Dear colleague,

When you interpret your Al₂O₃–SiO₂ capacitors with the cube-root mixing rule, you assume that the permittivity contrast between the two oxides is weak. Below I show where this assumption enters, derive the first term it discards, and evaluate that term for a model of your mixture.

**Premises**

Take a linear dielectric without free charge, with a local, scalar, positive static relative permittivity $\varepsilon(\mathbf r)$. I treat it as an infinite medium made by repeating a large cell, and angle brackets denote averages over that cell. The effective permittivity is defined by

$$\langle\varepsilon\mathbf E\rangle=\varepsilon_{\rm eff}\mathbf E_0,\qquad \mathbf E_0=\langle\mathbf E\rangle .$$

By an isotropic mixture I mean one whose geometry makes $\varepsilon_{\rm eff}$ a scalar at any contrast. Write

$$\varepsilon=\bar\varepsilon\,(1+u),\qquad \bar\varepsilon=\langle\varepsilon\rangle,\qquad \langle u\rangle=0 .$$

Weak contrast means $|u|\ll1$. I will relax this assumption and keep the others.

**Where weak contrast enters**

Let $\Gamma$ be the operator that multiplies each Fourier component $\mathbf k\ne0$ of a vector field by the matrix $\hat{\mathbf k}\hat{\mathbf k}^{\mathsf T}$, where $\hat{\mathbf k}=\mathbf k/k$, and deletes the component $\mathbf k=0$. It is the orthogonal projector onto curl-free fields of zero mean. The equation $\nabla\times\mathbf E=0$ gives $\Gamma\mathbf E=\mathbf E-\mathbf E_0$, and $\nabla\cdot(\varepsilon\mathbf E)=0$ gives $\Gamma(\mathbf E+u\mathbf E)=0$. Combining them and iterating,

$$\mathbf E=\mathbf E_0-\Gamma u\mathbf E=\mathbf E_0-\Gamma u\mathbf E_0+\Gamma u\Gamma u\mathbf E_0-\dots$$

where each $\Gamma$ acts on everything to its right. A projector cannot increase the root mean square of a field, so the series converges if $\max|u|<1$.

Define the symmetric matrix field $G(\mathbf r)$ by its Fourier components $\hat{\mathbf k}\hat{\mathbf k}^{\mathsf T}u_{\mathbf k}$, so that $\Gamma u\mathbf E_0=G\mathbf E_0$. Insert the series into $\langle\varepsilon\mathbf E\rangle=\bar\varepsilon(\mathbf E_0+\langle u\mathbf E\rangle)$ and take the scalar product with $\mathbf E_0$. Because $\Gamma$ is self-adjoint and $\Gamma^2=\Gamma$, the terms of second and third order contain $\langle|G\mathbf E_0|^2\rangle$ and $\langle u|G\mathbf E_0|^2\rangle$. Isotropy lets us average over three orthogonal directions of $\mathbf E_0$, which replaces $|G\mathbf E_0|^2$ by $\tfrac13E_0^2\operatorname{tr}G^2$:

$$\frac{\varepsilon_{\rm eff}}{\bar\varepsilon}=1-\frac13\langle\operatorname{tr}G^2\rangle+\frac13\langle u\operatorname{tr}G^2\rangle+O(u^4).\tag{1}$$

Weak contrast enters when we stop this series at second order. The square of $\hat{\mathbf k}\hat{\mathbf k}^{\mathsf T}$ has unit trace, so Parseval's theorem gives $\langle\operatorname{tr}G^2\rangle=\langle u^2\rangle$ whatever the geometry. The truncated series is therefore

$$\varepsilon_{\rm eff}\simeq\bar\varepsilon-\frac{\operatorname{var}\varepsilon}{3\bar\varepsilon},\qquad \operatorname{var}\varepsilon=\bar\varepsilon^{\,2}\langle u^2\rangle .\tag{2}$$

The cube-root rule predicts $\varepsilon_{\rm cr}=\langle\varepsilon^{1/3}\rangle^3$. The binomial series gives $\langle(1+u)^{1/3}\rangle=1-\tfrac19\langle u^2\rangle+\tfrac5{81}\langle u^3\rangle+O(u^4)$, whose cube is

$$\frac{\varepsilon_{\rm cr}}{\bar\varepsilon}=1-\frac13\langle u^2\rangle+\frac5{27}\langle u^3\rangle+O(u^4).\tag{3}$$

The rule thus agrees with (2) through second order. Its first error is the difference between the cubic terms of (1) and (3).

**The first correction**

The Fourier components of $G$ show that $\operatorname{tr}G=u$ at each point. Split off this trace by writing $G=\tfrac13u\,\mathbb 1+S$, with $S$ traceless. Then

$$\operatorname{tr}G^2=\tfrac13u^2+\operatorname{tr}S^2,\qquad \langle\operatorname{tr}S^2\rangle=\tfrac23\langle u^2\rangle,$$

and the cubic term of (1) becomes $\tfrac19\langle u^3\rangle+\tfrac13\langle u\operatorname{tr}S^2\rangle$.

Now take two phases: alumina with permittivity $\varepsilon_A$ and volume fraction $f$, and silica with $\varepsilon_B$. Let $\Delta=\varepsilon_A-\varepsilon_B>0$, and let $\chi(\mathbf r)$ equal 1 in alumina and 0 in silica. With $\bar\varepsilon=\varepsilon_B+f\Delta$ and $d=\Delta/\bar\varepsilon$, we have $u=(\chi-f)d$ and

$$\langle u^2\rangle=f(1-f)d^2,\qquad \langle u^3\rangle=f(1-f)(1-2f)d^3 .$$

The remaining average requires one new number,

$$\zeta=\frac{\langle\chi\operatorname{tr}S^2\rangle}{\langle\operatorname{tr}S^2\rangle},$$

the share of $\langle\operatorname{tr}S^2\rangle$ that lies in the alumina. Since $\operatorname{tr}S^2\ge0$, we have $0\le\zeta\le1$. Since $S$ is proportional to $d$, the contrast cancels, and $\zeta$ is a property of the geometry. It follows that $\langle u\operatorname{tr}S^2\rangle=\tfrac23f(1-f)(\zeta-f)d^3$, and (1) becomes

$$\frac{\varepsilon_{\rm eff}}{\bar\varepsilon}=1-\frac{f(1-f)}3d^2+\frac{f(1-f)}9(1-4f+2\zeta)\,d^3+O(d^4).\tag{4}$$

Subtracting (3) gives $\varepsilon_{\rm eff}-\varepsilon_{\rm cr}=\delta\varepsilon+O(\bar\varepsilon d^4)$, with

$$\boxed{\;\delta\varepsilon=\frac2{27}\,f(1-f)\,(3\zeta-1-f)\,\frac{\Delta^3}{\bar\varepsilon^{\,2}}\;}\tag{5}$$

The correction is positive for $\zeta>(1+f)/3$ and negative below that value. Swapping the two oxides turns $\chi$ into $1-\chi$ and reverses the sign of $\chi-f$, so it turns $\zeta$ into $1-\zeta$. If a mixture with $f=1/2$ is geometrically equivalent to its swapped version, it has $\zeta=1/2$, and the rule holds for it through third order.

**Both ends of the range occur**

The Hashin–Shtrikman theorem states that an isotropic mixture of two phases with positive scalar permittivities obeys $\varepsilon_-\le\varepsilon_{\rm eff}\le\varepsilon_+$ at any contrast. In our notation,

$$\varepsilon_-=\bar\varepsilon-\frac{f(1-f)\Delta^2}{3\bar\varepsilon+(1-4f)\Delta},\qquad \varepsilon_+=\bar\varepsilon-\frac{f(1-f)\Delta^2}{3\bar\varepsilon+(3-4f)\Delta}.\tag{6}$$

The bounds are attained by space-filling assemblies of coated spheres, each sphere having the overall composition. Alumina cores in silica shells give $\varepsilon_-$, and silica cores in alumina shells give $\varepsilon_+$. Expanding (6) in $d$ and comparing with (4) identifies these geometries as $\zeta=0$ and $\zeta=1$. Hence no formula in $\varepsilon_A$, $\varepsilon_B$ and $f$ alone can be correct at third order for all isotropic mixtures.

**Size in an Al₂O₃–SiO₂ model**

I model the mixture as separate domains of the two oxides. To the alumina I assign the scalar permittivity $\varepsilon_A$ = 11.614, the compiled static value for corundum along its c axis (Stokey 2021). For the silica I assume $\varepsilon_B$ = 4. The numbers that follow belong to this model.

| $f$ | $\max\lvert u\rvert$ | $\varepsilon_{\rm cr}$ | $\delta\varepsilon$ at $\zeta=0$ | $\varepsilon_--\varepsilon_{\rm cr}$ | $\delta\varepsilon$ at $\zeta=1$ | $\varepsilon_+-\varepsilon_{\rm cr}$ |
|---|---|---|---|---|---|---|
| 0.25 | 0.97 | 5.42 | -0.220 | -0.131 | 0.308 | 0.152 |
| 0.5 | 0.49 | 7.14 | -0.201 | -0.254 | 0.201 | 0.195 |
| 0.75 | 0.59 | 9.20 | -0.114 | -0.270 | 0.081 | 0.138 |

The condition $\max|u|<1$ holds in each row, so the series converges. At equal volumes the mean permittivity is 7.81, and the variance term of (2) lowers it by 0.619. The correction (5) then ranges over ±0.201, which is ±2.8 % of the cube-root value and up to 33 % of the variance term.

For the two coated-sphere geometries, the gap between $\delta\varepsilon$ and the column to its right is the sum of all higher orders of $\varepsilon_{\rm eff}-\varepsilon_{\rm cr}$. At equal volumes this remainder is less than a third of $|\delta\varepsilon|$. In the silica-rich row (5) overstates the magnitude of the deviation, and in the alumina-rich row it understates it. In all six cases it has the right sign and lies within a factor of three of the full deviation.

The third-order curves reach their extremes at lower alumina fractions than the full deviations do, so (5) overshoots in silica-rich mixtures and falls short in alumina-rich ones. The figure shows $\delta\varepsilon$ at $\zeta=0$ and $\zeta=1$ against $f$, together with $\varepsilon_--\varepsilon_{\rm cr}$ and $\varepsilon_+-\varepsilon_{\rm cr}$, for $\varepsilon_A$ = 11.614 and $\varepsilon_B$ = 4. The bounds hold at every composition, whereas the condition $\max|u|<1$, which guarantees convergence of the series, holds only for $f$ above 0.24.

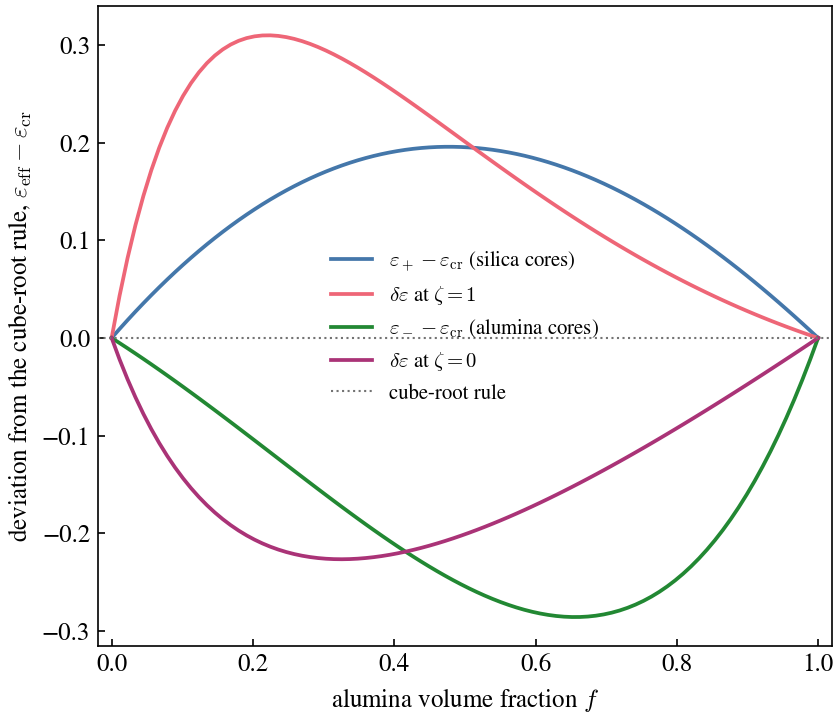

For an error bar that includes all orders, use (6). At these three compositions, no isotropic geometry of the model departs from the cube-root rule by more than 3.6 %. If you invert the rule to obtain a composition from a permittivity, you find the apparent fraction

$$f_{\rm app}=\frac{\varepsilon_{\rm eff}^{1/3}-\varepsilon_B^{1/3}}{\varepsilon_A^{1/3}-\varepsilon_B^{1/3}} .$$

A model film with a true alumina fraction of 0.5 then reads as 0.466 for the assembly of coated spheres with alumina cores, and as 0.526 for the one with silica cores. Every other isotropic arrangement of the same volumes reads between these two values.

With best regards